# The Coulomb logarithm: from one orbit to the mobility

## Premises and conventions

A carrier of mass $m$ and charge $q=\pm e$ moves classically and nonrelativistically through a uniform medium of permittivity $\varepsilon$. The scatterers are fixed point charges of magnitude $Ze$, placed at random with number density $n$. In SI units the potential energy at a distance $r$ from one scatterer is

$$V(r)=\frac{sk}{r},\qquad k=\frac{Ze^2}{4\pi\varepsilon},$$

with $s=+1$ for repulsion and $s=-1$ for attraction. The carrier arrives with speed $v$, energy $E=mv^2/2$ and impact parameter $b$, and it is deflected by an angle $\theta$ between $0$ and $\pi$.

The **cut-off model** is defined by three premises:

- A carrier with $b\le b_{\max}$ is deflected as by the full Coulomb potential, and one with $b>b_{\max}$ is not deflected.
- The cut-off $b_{\max}$ does not depend on the energy of the individual carrier.
- Collisions are independent, instantaneous two-body events. Collisions among the carriers and all other kinds of scattering are left out.

We use the abbreviations

$$b_0=\frac{k}{2E},\qquad L=\frac{b_{\max}}{b_0},\qquad G(L)=\ln(1+L^2).$$

## Problem 1. The deflection angle

*Find $\theta(b)$ for both signs of the interaction, and express $1-\cos\theta$ and $\sin^2\theta$ through $b$ and $b_0$.*

**Solution.** Let $u=1/r$, and let $\varphi$ be the polar angle swept out since the carrier came in from infinity. The angular momentum is $mvb$, so Binet's orbit equation reads

$$\frac{d^2u}{d\varphi^2}+u=-\frac{sk}{mv^2b^2}=-\frac{sb_0}{b^2}.$$

On the incoming asymptote $r\sin\varphi\to b$, which gives $u(0)=0$ and $u'(0)=1/b$. The solution with these initial values is

$$u=\frac{\sin\varphi}{b}-\frac{sb_0}{b^2}(1-\cos\varphi).$$

The carrier leaves at the angle $\varphi_f$ where $u$ returns to zero. The half-angle formulas turn this condition into $\cot(\varphi_f/2)=sb_0/b$. A straight path has $\varphi_f=\pi$, so $\theta=|\pi-\varphi_f|$ and

$$\tan\frac{\theta}{2}=\frac{b_0}{b}. \tag{1}$$

The sign $s$ has dropped out, and $b_0$ is the impact parameter for deflection by a right angle. From (1), $\sin^2(\theta/2)=b_0^2/(b^2+b_0^2)$ and $\cos^2(\theta/2)=b^2/(b^2+b_0^2)$. Hence

$$1-\cos\theta=\frac{2b_0^2}{b^2+b_0^2},\qquad \sin^2\theta=\frac{4b_0^2b^2}{(b^2+b_0^2)^2}. \tag{2}$$

## Problem 2. The transport cross sections

*With the convention*

$$Q_j=2\pi\int_0^{b_{\max}}(1-\cos^j\theta)\,b\,db,$$

*calculate $Q_1$ and $Q_2$. Find their forms for large $L$ and the share of $Q_1$ that comes from deflections beyond a right angle.*

**Solution.** Substitute $y=b^2/b_0^2$, so that $2\pi b\,db=\pi b_0^2\,dy$ and $y$ runs from $0$ to $L^2$. By (2) the two weights are $2/(1+y)$ and $4y/(1+y)^2$. The first gives

$$Q_1=2\pi b_0^2\int_0^{L^2}\frac{dy}{1+y}=2\pi b_0^2\ln(1+L^2). \tag{3}$$

For the second, split $y/(1+y)^2=1/(1+y)-1/(1+y)^2$ and integrate term by term:

$$Q_2=4\pi b_0^2\left[\ln(1+L^2)-\frac{L^2}{1+L^2}\right]. \tag{4}$$

For $L\gg1$ these become

$$Q_1\simeq4\pi b_0^2\ln L,\qquad Q_2\simeq8\pi b_0^2\left(\ln L-\tfrac12\right).$$

We call $\ln L$ the **Coulomb logarithm**; in this limit $G\simeq2\ln L$. For $b\gg b_0$ the integrand of $Q_1$ tends to $4\pi b_0^2\,db/b$, so each decade of impact parameter adds the same amount. Both cross sections diverge as $b_{\max}\to\infty$, and a finite result therefore requires the cut-off.

Deflections beyond a right angle have $b<b_0$, that is $y<1$. For $L\ge1$ they contribute $2\pi b_0^2\ln2$ to $Q_1$, a share of $\ln 2/G(L)$.

## Problem 3. Relaxation times

*Let the velocity distribution contain a term $g(v)P_l(\cos\psi)$, where $P_l$ is a Legendre polynomial and $\psi$ is the angle between the velocity and a fixed axis. Find the rates at which collisions damp the terms with $l=1$ and $l=2$.*

**Solution.** A collision with a fixed centre conserves the speed and turns the direction from $\psi$ to $\psi'$. Collisions with impact parameter in $db$ occur at the rate $nv\,2\pi b\,db$, with uniformly distributed azimuth. By the addition theorem of spherical harmonics, the azimuthal average of $P_l(\cos\psi')$ is $P_l(\cos\theta)P_l(\cos\psi)$. Gain minus loss in the Boltzmann collision term then gives $\partial g/\partial t=-\nu_l g$, with

$$\nu_l=nv\,2\pi\int_0^{b_{\max}}\left[1-P_l(\cos\theta)\right]b\,db.$$

Since $1-P_1=1-\cos\theta$ and $1-P_2=\tfrac32\sin^2\theta$,

$$\nu_1=nvQ_1,\qquad \nu_2=\tfrac32\,nvQ_2.$$

The term with $l=1$ carries the current, so $\tau=1/\nu_1$ is the momentum relaxation time. Inserting (3), $b_0=k/2E$ and $v=\sqrt{2E/m}$ gives

$$\tau(E)=\frac{\sqrt{2m}\;E^{3/2}}{\pi nk^2\,\ln\left[1+(2Eb_{\max}/k)^2\right]}. \tag{5}$$

The power $E^{3/2}$ combines $b_0^2\propto E^{-2}$ with $v\propto E^{1/2}$. The term with $l=2$ carries the anisotropy of the pressure. Its relative damping rate follows from (3) and (4):

$$\frac{\nu_2}{\nu_1}=3\left[1-\frac{L^2}{(1+L^2)\,G(L)}\right]. \tag{6}$$

This ratio tends to $3$ as $L\to\infty$.

## Problem 4. The mobility

*A uniform, steady electric field $F$ acts along the axis. For carriers with a Maxwell distribution $f_0$ at temperature $T$, find the mobility to first order in $F$. Then approximate it by holding the logarithm at a single energy.*

**Solution.** Write $f=f_0+g(v)\cos\psi$. To first order in $F$ the Boltzmann equation is

$$\frac{qF}{m}\frac{df_0}{dv}\cos\psi=-\frac{g}{\tau}\cos\psi.$$

With $df_0/dv=-mvf_0/k_BT$ this gives $g=qF\tau vf_0/k_BT$. The directional average of $\cos^2\psi$ is $1/3$, so the drift velocity is $qF\langle v^2\tau\rangle/3k_BT$, where the brackets denote the Maxwell average.

The mobility $\mu$ is the magnitude of the drift velocity per unit field. The reduced energy $x=E/k_BT$ has the probability density $(2/\sqrt\pi)\,x^{1/2}e^{-x}$, and $v^2=2xk_BT/m$. Therefore

$$\mu=\frac{e}{m}\,\frac{4}{3\sqrt\pi}\int_0^\infty\tau\,x^{3/2}e^{-x}\,dx.$$

Inserting (5), with $L=L_Tx$ and $L_T=2k_BT\,b_{\max}/k$, we obtain

$$\mu=\mu_*\int_0^\infty\frac{x^3e^{-x}}{6\,G(L_Tx)}\,dx,\qquad \mu_*=\frac{8\sqrt2\;e\,(k_BT)^{3/2}}{\pi^{3/2}\,nk^2\sqrt m}. \tag{7}$$

The weight $x^3e^{-x}/6$ has unit integral and peaks at $x=3$. Holding $G$ at its value there, which belongs to $E=3k_BT$, defines the approximation

$$\mu_3=\frac{\mu_*}{G(L_3)},\qquad L_3=3L_T=\frac{6k_BT\,b_{\max}}{k}. \tag{8}$$

If $L_3\propto T^p$ at fixed $n$, $m$ and $k$, logarithmic differentiation gives the local temperature exponent

$$\gamma=\frac{d\ln\mu_3}{d\ln T}=\frac32-\frac{2pL_3^2}{(1+L_3^2)\,G(L_3)}. \tag{9}$$

The mobility thus follows $T^{3/2}$ divided by a logarithm, and $\gamma\to3/2$ as $L_3\to\infty$.

## Problem 5. The Conwell–Weisskopf formula

*Cut off at half the mean spacing of the scatterers, $b_{\max}=\tfrac12n^{-1/3}$, and write out (8). Evaluate it at 300 K for a model semiconductor with 1.0 × 10¹⁷ cm⁻³ singly ionised donors. Take Maxwellian electrons in an isotropic parabolic band, with an assumed effective mass of 0.3 electron masses and an assumed relative permittivity of 12.*

**Solution.** This cut-off gives $L_3=3k_BT/(kn^{1/3})$. Substituting $k=Ze^2/4\pi\varepsilon$ into (7) and (8) yields the Conwell–Weisskopf mobility

$$\mu_{\mathrm{CW}}=\frac{128\sqrt{2\pi}\;\varepsilon^2(k_BT)^{3/2}}{nZ^2e^3\sqrt m\;\ln\left[1+\left(\dfrac{12\pi\varepsilon k_BT}{Ze^2n^{1/3}}\right)^2\right]}. \tag{10}$$

For the model semiconductor $Z=1$ and the cut-off is 10.8 nm. At $E=3k_BT$ the length $b_0$ is 0.774 nm, so $L_3$ = 13.9 and $G(L_3)$ = 5.27.

Equation (10) gives a donor-limited mobility of 8520 cm²/(V s) for this model. Numerical integration of (7) gives 8420 cm²/(V s), which is 0.988 times that value. The cut-off does not depend on temperature, so $p=1$, and (9) gives $\gamma$ = 1.12.

The mobility of the model semiconductor is plotted against temperature, with $n$ = 1.0 × 10¹⁷ cm⁻³, $m$ and $\varepsilon$ held fixed, from the integral (7), from (10), and as a pure $T^{3/2}$ law matched to (10) at 300 K. For $L_3\gg1$ the first two nearly coincide, and both rise more slowly than $T^{3/2}$ because the logarithm grows with $T$. Near $L_3=1$, if the electrons are still taken to be classical and the donors fully ionised, both pass through a minimum, and (10) lies clearly below the integral.

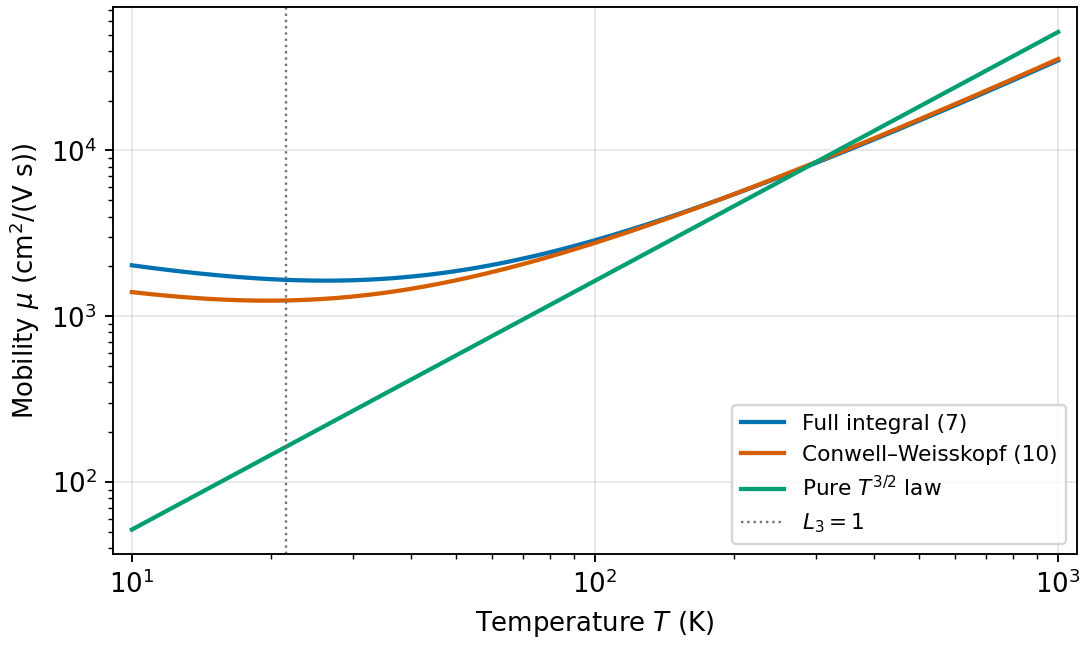

## Problem 6. A hydrogen plasma

*A fully ionised hydrogen plasma has $k_BT$ = 10 eV, and its electron and proton densities both equal $n$ = 1.0 × 10¹⁹ m⁻³. Model it as classical electrons scattered by fixed protons, with the cut-off assumed equal to the electron screening length. Find the cross sections and the relaxation time at $E=3k_BT$, the mobility and the conductivity. Compare with the cut-off of Problem 5.*

**Solution.** Here $Z=1$, $\varepsilon=\varepsilon_0$ and $m=m_e$. In an electrostatic potential $\Phi$ with $e|\Phi|\ll k_BT$, the Boltzmann distribution gives the electron density $n(1+e\Phi/k_BT)$. With the protons as a uniform background, Poisson's equation away from a test charge becomes

$$\nabla^2\Phi=\frac{\Phi}{\lambda_D^2},\qquad \lambda_D=\sqrt{\frac{\varepsilon_0k_BT}{ne^2}}.$$

Its decaying spherical solution is proportional to $e^{-r/\lambda_D}/r$, so the screening length is the Debye length $\lambda_D$. Setting $b_{\max}=\lambda_D$ in (8) gives

$$L_3=24\pi n\lambda_D^3.$$

At $E=3k_BT$, equations (3) to (6) give these values:

| Quantity | Value |
|---|---|
| Cut-off $\lambda_D$ | 7.43 × 10⁻⁶ m |
| Right-angle impact parameter $b_0$ | 2.40 × 10⁻¹¹ m |
| Ratio $L_3$ | 3.10 × 10⁵ |
| Coulomb logarithm $\ln L_3$ | 12.6 |
| $G(L_3)$ | 25.3 |
| $Q_1$ | 9.15 × 10⁻²⁰ m² |
| $Q_2$ | 1.76 × 10⁻¹⁹ m² |
| Relaxation time $\tau$ | 3.36 × 10⁻⁷ s |
| $\nu_2/\nu_1$ | 2.88 |

By Problem 2, deflections beyond a right angle supply 2.7 % of $Q_1$, so the smaller deflections account for most of the momentum relaxation.

Equation (8) gives $\mu_3$ = 5.14 × 10⁴ m²/(V s). The integral (7) gives $\mu$ = 5.08 × 10⁴ m²/(V s), which is lower by 1.1 %. Because $\lambda_D\propto T^{1/2}$, we have $p=3/2$, and (9) gives $\gamma$ = 1.38.

The conductivity of the model plasma, with $\mu$ from (7), is

$\sigma=ne\mu$ = 8.15 × 10⁴ S/m.

Since $\mu_*\propto1/n$, the density cancels from the prefactor of $\sigma$ and enters through the logarithm alone.

Half the mean proton spacing is 2.32 × 10⁻⁷ m, smaller than $\lambda_D$ by a factor of 32.0. With that cut-off $G(L_3)$ falls from 25.3 to 18.4, and (10) gives 7.08 × 10⁴ m²/(V s). Shortening the cut-off by a factor of 32.0 thus raises the mobility $\mu_3$ of the model plasma by a factor of 1.38.